# Onsager algebra and Ising-like spectrum of the superintegrable chiral Potts chain at N = 2

## 1. The chain and the result

Let $\omega=e^{2\pi i/N}$. Site $j$ of a ring of $L$ sites carries unitary operators with $X_j^N=Z_j^N=1$ and $Z_jX_j=\omega X_jZ_j$; operators on different sites commute, and site $L+1$ is site 1. The superintegrable chiral Potts chain is $H=A_0+\lambda A_1$, with real $\lambda$ and

$$A_0=\sum_{j}\sum_{n=1}^{N-1}c_nX_j^n,\qquad A_1=\sum_j\sum_{n=1}^{N-1}c_n\,(Z_jZ_{j+1}^\dagger)^n,\qquad c_n=\frac{2}{1-\omega^{-n}} .$$

At $N=2$ the coupling is $c_1=1$, $X_j$ and $Z_j$ are Pauli matrices, and the chain is the transverse-field Ising ring

$$A_0=\sum_jX_j,\qquad A_1=\sum_jZ_jZ_{j+1}.$$

Take $L$ even and $L\ge4$. Let $|{+}\rangle$ be the state with every $X_j=1$, and let the reference sector $V$ be the space generated from it by $A_0$ and $A_1$.

**Result.** At $N=2$ the Dolan–Grady relations hold with the constant $4N^2=16$,

$$[A_0,[A_0,[A_0,A_1]]]=16[A_0,A_1],\qquad [A_1,[A_1,[A_1,A_0]]]=16[A_1,A_0],$$

and $V$ has dimension $2^{L/2}$ with the energies

$$E=2\sum_{\theta}\pm\,\varepsilon(\theta),\qquad \varepsilon(\theta)=\sqrt{1+2\lambda\cos\theta+\lambda^2},\qquad \theta=\frac{\pi}{L},\frac{3\pi}{L},\dots,\frac{(L-1)\pi}{L},$$

each choice of signs occurring once. This is the form $\alpha+\beta\lambda+N\sum_\theta\pm\varepsilon(\theta)$ with $\alpha=\beta=0$.

**A model ring.** Consider four semiconductor double quantum dots, each holding one electron. $Z_j=\pm1$ tells which dot is occupied. Tunnelling contributes $\Gamma X_j$, with an assumed $\Gamma=$ 0.02 meV, and neighbouring pairs contribute $V_cZ_jZ_{j+1}$, with an assumed $V_c=$ 0.01 meV. The Hamiltonian is $\Gamma(A_0+\lambda A_1)$ with $\lambda=V_c/\Gamma=$ 0.500. The reference sector has four levels:

| sign at $\theta=\pi/4$ | sign at $\theta=3\pi/4$ | energy (meV) |
|---|---|---|
| + | + | 0.0854 |
| + | − | 0.0265 |
| − | + | −0.0265 |
| − | − | −0.0854 |

Since $\varepsilon(3\pi/4)<\varepsilon(\pi/4)$, the smallest step up from the lowest of these levels is $4\Gamma\varepsilon(3\pi/4)=$ 0.0589 meV.

Whereas the outer two levels start out flat as $V_c$ grows from zero, the inner two separate at once from a common energy of zero. The plot shows all four levels against $V_c$ at fixed $\Gamma=$ 0.02 meV, labelled by their signs at $\theta=\pi/4$ and $3\pi/4$, in that order. The vertical line marks the coupling used in the table.

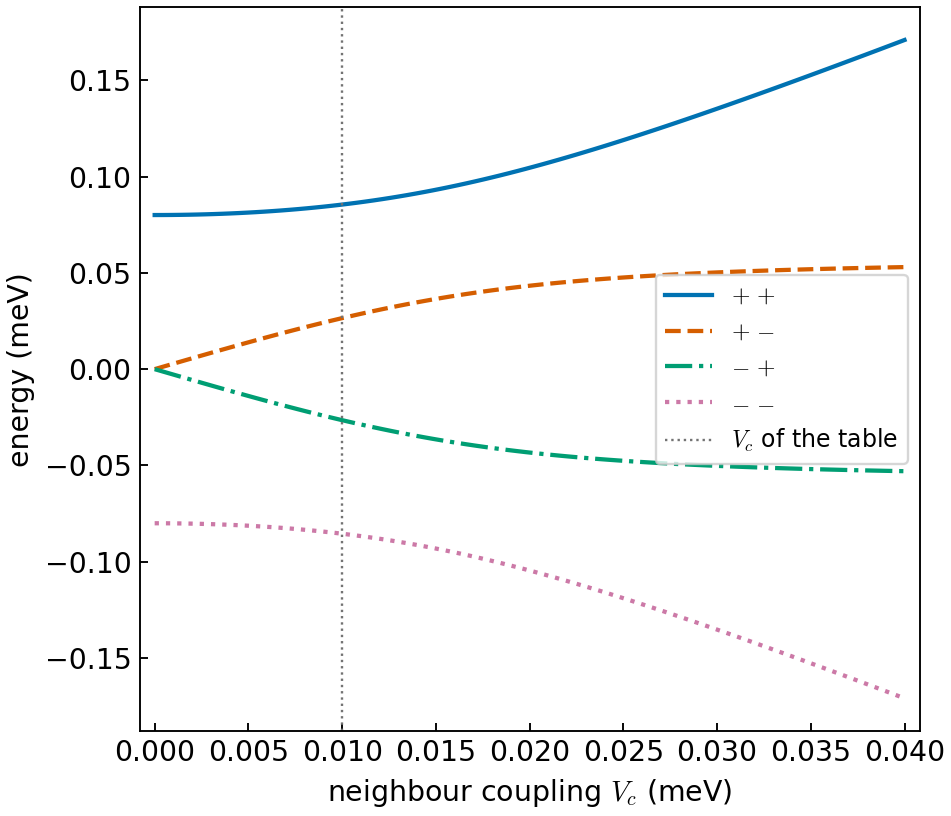

## 2. First derivation: ladder argument and Onsager algebra

**Dolan–Grady relations.** This step holds for every $N\ge2$. On a state with $X_j=\omega^{q}$, $q=0,\dots,N-1$, the site term of $A_0$ equals $f(q)=\sum_nc_n\omega^{qn}$. For $q\ge1$,

$$f(q)-f(q-1)=2\sum_{n=1}^{N-1}\omega^{qn}=-2 .$$

Also $\sum_qf(q)=0$, so $f(q)=N-1-2q$.

A bond term of $A_1$ shifts $q_j$ and $q_{j+1}$ oppositely modulo $N$. Hence $q_j+q_{j+1}$ changes by a multiple of $N$. As this sum lies between 0 and $2N-2$, the change is $0$ or $\pm N$, and $A_0$ changes by $\Delta\in\{0,\pm2N\}$. Every matrix element of $A_1$ between eigenstates of $A_0$ thus obeys $\Delta^3=4N^2\Delta$, which is the first relation with constant $4N^2$.

For the second relation, use the commuting bond operators $Z_jZ_{j+1}^\dagger=\omega^{r_j}$. The operator $X_j^n$ shifts $r_{j-1}$ and $r_j$ oppositely modulo $N$, and the same argument applies with $A_0$ and $A_1$ exchanged.

**Onsager algebra.** From here on $N=2$. Define

$$G_1=\tfrac14[A_1,A_0],\qquad A_{m+1}-A_{m-1}=\tfrac12[G_1,A_m],\qquad G_m=\tfrac14[A_m,A_0]$$

for all integers $m$. By Davies' theorem, the two Dolan–Grady relations with constant 16 imply

$$[A_l,A_m]=4G_{l-m},\qquad [G_l,A_m]=2A_{m+l}-2A_{m-l},\qquad [G_l,G_m]=0 .$$

**Closure on the ring.** With $Y=iXZ$,

$$G_1=\frac i2\sum_j(Y_jZ_{j+1}+Z_jY_{j+1}),\qquad A_{-1}=\sum_jY_jY_{j+1}.$$

For $1\le m\le L-1$ let $S_m=\sum_jZ_jX_{j+1}\cdots X_{j+m-1}Z_{j+m}$. Commuting $G_1$ with $S_1=A_1$ gives $-2S_2-2A_0$, so $A_2=-S_2$. For $2\le m\le L-2$, $G_1$ lengthens or shortens a string at either end:

$$[G_1,S_m]=-2S_{m+1}+2S_{m-1}.$$

By induction $A_m=(-1)^{m-1}S_m$ for $1\le m\le L-1$. At $m=L-1$ the lengthened string closes on itself, and $S_{m+1}$ is replaced by $PA_0$, where $P=\prod_jX_j$. For even $L$ this yields $A_L=-PA_0$. Since $XY=iZ$, also $PA_{-1}=-S_{L-1}$, and hence $A_{L-1}=-PA_{-1}$.

The recursion fixes all $A_m$ from two consecutive ones, and $P$ commutes with $G_1$. Therefore $A_{m+L}=-PA_m$ for all $m$. Both $A_0$ and $A_1$ commute with $P$, and $P|{+}\rangle=|{+}\rangle$, so $P=1$ on $V$ and $A_{m+L}=-A_m$ there.

**Commuting spins.** For $P=1$ and $e^{i\theta L}=-1$, set

$$a_\theta=\frac1L\sum_{m=0}^{L-1}e^{-i\theta m}A_m,\qquad g_\theta=\frac1L\sum_{m=0}^{L-1}e^{-i\theta m}G_m .$$

The Onsager relations become

$$[a_\theta,a_\varphi]=4\delta_{\varphi,-\theta}\,g_\theta,\qquad [g_\theta,a_\varphi]=2(\delta_{\theta,\varphi}-\delta_{\theta,-\varphi})a_\varphi,\qquad [g_\theta,g_\varphi]=0 .$$

For each of the $L/2$ values $0<\theta<\pi$, the operators $J^\pm_\theta=\frac12a_{\pm\theta}$ and $J^z_\theta=\frac12g_\theta$ satisfy $[J^+,J^-]=2J^z$ and $[J^z,J^\pm]=\pm J^\pm$. As the $A_m$ are Hermitian, $(J^+)^\dagger=J^-$. Spins with different $\theta$ commute. Inverting the Fourier sums at $m=0$ and $m=1$ gives

$$H=4\sum_{0<\theta<\pi}\left[(1+\lambda\cos\theta)J^x_\theta-\lambda\sin\theta\,J^y_\theta\right].$$

The vector multiplying each spin has length $\varepsilon(\theta)$. A rotation then gives $E=4\sum_\theta m_\theta\varepsilon(\theta)$, where $m_\theta$ runs from $-s_\theta$ to $s_\theta$ in integer steps.

**Spin one half.** The state $|{+}\rangle$ is the nondegenerate top state of $A_0=4\sum_\theta J^x_\theta$, with eigenvalue $L$. Each $J^x_\theta$ commutes with $A_0$, so $|{+}\rangle$ is an eigenstate of each. For $1\le m\le L-1$ the strings in $A_m$ flip two sites, so $\langle{+}|A_m|{+}\rangle=0$. The eigenvalue is therefore

$$\langle J^x_\theta\rangle=\frac14\langle a_\theta+a_{-\theta}\rangle=\frac14\cdot\frac2L\cdot L=\frac12 .$$

The operator $J^y_\theta+iJ^z_\theta$ raises $J^x_\theta$ by 1 and $A_0$ by 4. It annihilates $|{+}\rangle$, because $A_0$ has no eigenvalue $L+4$. Thus $|{+}\rangle$ is a highest-weight state of weight $\frac12$ for each spin. It generates $L/2$ spins one half, whence $m_\theta=\pm\frac12$ and the stated energies follow.

## 3. Second derivation: fermions

**Quadratic form.** Start again from the Pauli form. Define

$$c_j=\Big(\prod_{i<j}X_i\Big)\frac{Z_j-iY_j}{2},\qquad n_j=c_j^\dagger c_j .$$

These operators obey the canonical anticommutation relations. They give $X_j=1-2n_j$, and $|{+}\rangle$ is the vacuum. For $j<L$,

$$Z_jZ_{j+1}=(c_j^\dagger-c_j)(c_{j+1}+c_{j+1}^\dagger).$$

The closing bond has the same form if $c_{L+1}=-Pc_1$, where $P$ is replaced by its value in a space of fixed fermion parity.

**Blocks for $P=1$.** Insert $c_j=L^{-1/2}\sum_ke^{ikj}c_k$ with $e^{ikL}=-1$. Then

$$A_0=2\sum_{0<k<\pi}(1-n_k-n_{-k}),$$

$$A_1=\sum_{0<k<\pi}\left[2\cos k\,(n_k+n_{-k})+2i\sin k\,(c_k^\dagger c_{-k}^\dagger+c_kc_{-k})\right].$$

The allowed $k$ are symmetric under $k\to\pi-k$, so $\sum_{0<k<\pi}2\cos k=0$, and $2\cos k$ may be subtracted from each term of $A_1$. After that, both operators vanish on a singly occupied pair $(k,-k)$. On the states "empty" and $c_k^\dagger c_{-k}^\dagger$ applied to "empty", with Pauli matrices $\tau$,

$$A_0\to2\tau^z,\qquad A_1\to2(\sin k\,\tau^y-\cos k\,\tau^z).$$

**Dolan–Grady relations.** Both blocks have the form $2\,\mathbf n\cdot\boldsymbol\tau$ with a unit vector $\mathbf n$. Commutation with such a matrix has eigenvalues $0,\pm4$ on $2\times2$ matrices, so its cube is 16 times itself. Different pairs commute, and both relations follow for $P=1$.

For $P=-1$ the momenta obey $e^{ikL}=1$. The pairs with $0<k<\pi$ have the same blocks, and their $2\cos k$ again sum to zero. The modes $k=0$ and $k=\pi$ are unpaired and add $2(1-n_0-n_\pi)$ to $A_0$ and $2(n_0-n_\pi)$ to $A_1$. These terms commute with everything in $A_0$ and $A_1$, so the relations hold there too.

**Energies.** The block of $H$,

$$h_k=2(1-\lambda\cos k)\tau^z+2\lambda\sin k\,\tau^y,\qquad h_k^2=4(1-2\lambda\cos k+\lambda^2),$$

has eigenvalues $\pm2\varepsilon(\theta)$ with $\theta=\pi-k$. For $P=1$, the states whose pairs are all empty or doubly occupied form an invariant space $W$ of dimension $2^{L/2}$ with $E=2\sum_\theta\pm\varepsilon(\theta)$.

It remains to show $V=W$. The vacuum lies in $W$, so $V\subseteq W$. For $\lambda\ne0$ the off-diagonal element of $h_k$ is nonzero, and the vacuum overlaps every product eigenstate in $W$. As functions of $\lambda$, the $\varepsilon(\theta)$ have distinct branch points $-e^{\pm i\theta}$, so no two sign choices give the same function. At some real $\lambda\neq0$ all energies in $W$ are therefore distinct, and polynomials in $H$ applied to the vacuum produce every eigenstate. Since $V$ does not depend on $\lambda$, $V=W$.

**Remaining sectors.** The same blocks give every level of the ring:

$$E=\alpha+\beta\lambda+2{\sum_\theta}'\pm\varepsilon(\theta),$$

where the primed sum omits singly occupied pairs. For $P=1$, $\alpha=\beta=0$ and the number $u$ of singly occupied pairs is even. For $P=-1$, $\theta=\pi-k$ runs over the multiples of $2\pi/L$ between 0 and $\pi$, $\alpha=2(1-n_0-n_\pi)$, $\beta=2(n_0-n_\pi)$, and $u+n_0+n_\pi$ is odd.

## 4. What each route assumes

Both routes assume a uniform periodic ring with $L$ even, $L\ge4$, nearest-neighbour coupling and real $\lambda$.

The **algebraic route** rests on both Dolan–Grady relations and on Davies' theorem. Its ladder argument requires the couplings $c_n$ but not $N=2$. The closure $A_{m+L}=-PA_m$ uses the Pauli strings of $N=2$, and the value $s_\theta=\frac12$ uses the reference state. The Dolan–Grady relations enter as the source of the spectrum.

The **fermionic route** assumes $N=2$ from its first step, since it needs a Hamiltonian quadratic in fermions within each parity space. It does not use Davies' theorem. The Dolan–Grady relations come out as a property of $2\times2$ blocks, and the occupations of the pairs supply the sectors outside $V$.